Compare each gap with the frequency distance that matters for your decision. Suppose you want to tell 4H from 6H SiC by the lowest folded transverse acoustic (TA) pair. The competing effect is $\gamma$, a spring present only where a bilayer's two neighbours share the same lateral position. The curves come from a ball-and-spring model with chosen constants, so use them for scale, not to assign a measured line.

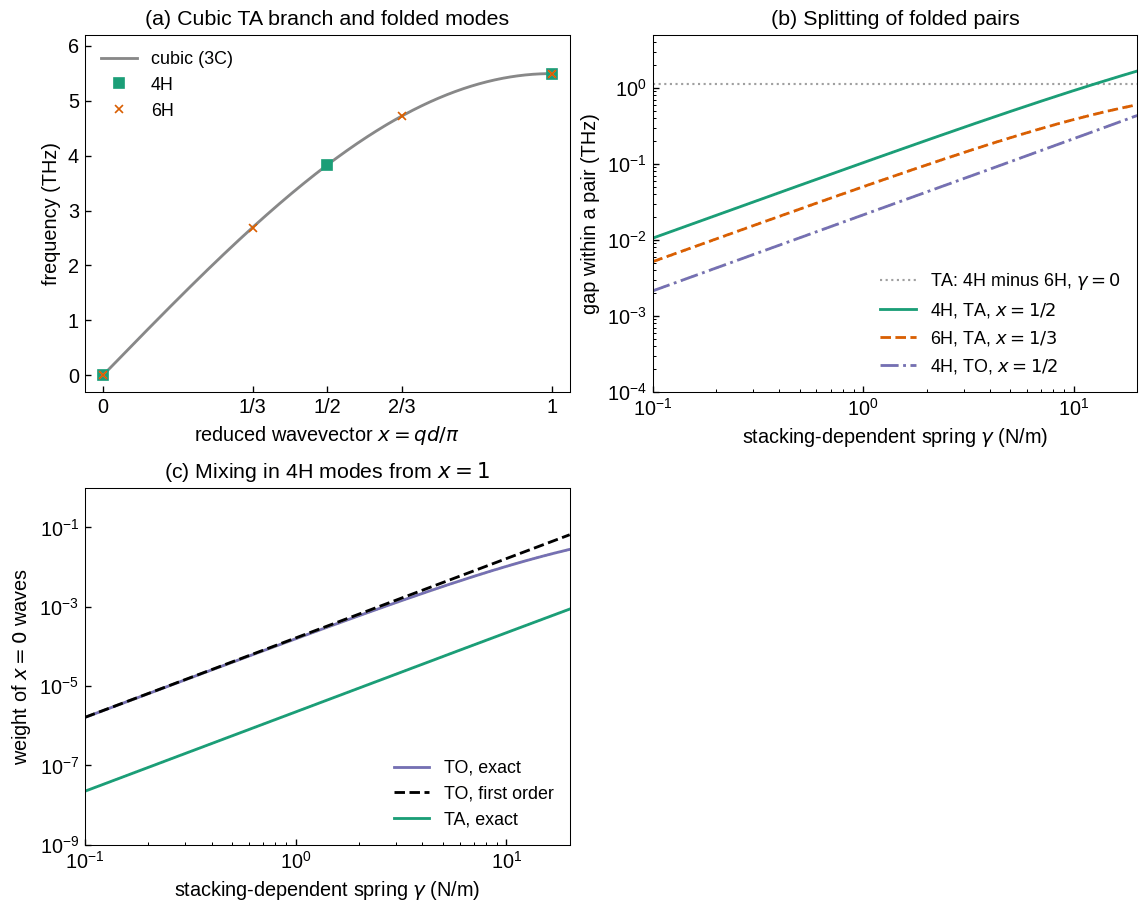

In (a), the lowest nonzero cross and square give the two starting frequencies; the dotted line in (b) is their separation. Near $\gamma=1$ N/m, the solid green 4H gap is only about a tenth of that separation. With 0.1 THz resolution, you would barely see the pair split.

For larger $\gamma$, the direction of the shift matters. One partner in each pair keeps its old frequency, because the $+q$ and $-q$ waves can combine so that no added spring is stretched. The other partner rises. To confuse the polytypes, the upper 6H partner would have to climb to the lower 4H one, so the test is whether the **orange dashed** curve reaches the dotted line. At the right edge it is at about 0.6 THz, leaving

$$1.14-0.6\approx0.5\ \text{THz}.$$

The green crossing does no harm to this decision: it moves the upper 4H partner further from the 6H pair.

Whether the 4H modes folded from reduced wavevector $x=1$ keep that character is a separate question, answered in (c). Set a tolerance, say $10^{-2}$ of admixed $x=0$ waves, and follow the solid purple transverse optical (TO) curve to it. Read $\gamma$ there, then take that value back to (b): the 4H TA gap is already about 0.9 THz. The TA mode in (c) stays below $10^{-3}$ throughout.

So in 4H, splitting can be large while this mixing is still small. Of the two modes in (c), the TO sets the limit. Use its solid curve above a few N/m, where the first-order line reads too high. The 6H pair mixes with other waves, so its limit needs its own calculation.